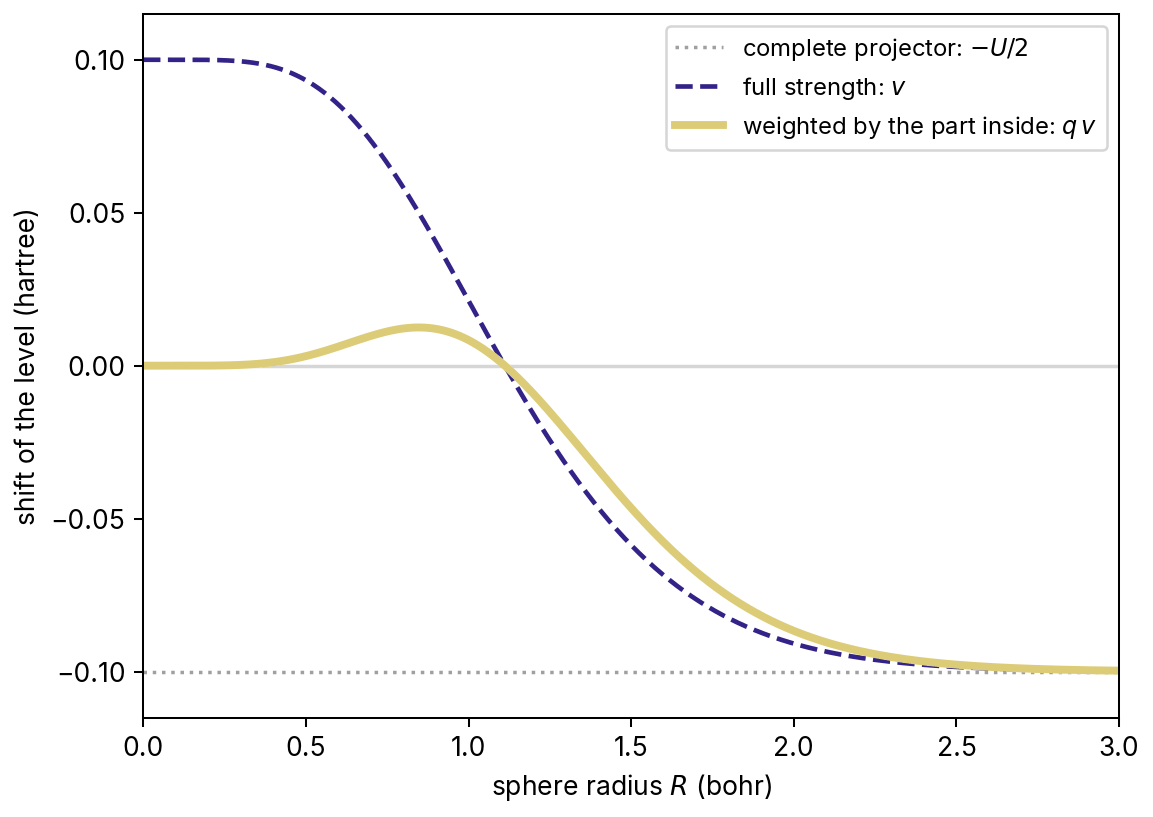

The yellow curve lies near zero at small $R$, but the Hubbard potential isn't switched off there: follow the dashed curve to the left edge. Yellow is the first-order level shift $qv$, where $v$ is the potential strength and $q$ the fraction of the orbital inside the sphere. It vanishes if either factor does, and your plot contains both cases: one at the far left, the other where the two curves cross.

A probe calculation can tell them apart. For this model (a filled hydrogenic 3d shell with an unrenormalized sphere projector), freeze $v$ and the rest of the potential. Add a small constant $\lambda$ inside the sphere, say $\pm0.01$ hartree, and take the slope of the level energy:

$$\left.\frac{d\varepsilon}{d\lambda}\right|_{\lambda=0}=q.$$

- **Almost no orbital inside:** the slope is near 0.
- **Almost no potential:** the slope is near ½, because $v=U(\tfrac12-q)$, with $U$ the Hubbard parameter. Going from $-0.01$ to $+0.01$ hartree then raises the level by about 0.01 hartree.

Test your setup at $R=1.0$ bohr first: the slope should match the yellow height divided by the dashed height, which you can read off the plot.

Keep the freeze if you move to a real atom. Otherwise the other electrons respond, and the slope no longer gives $q$ alone.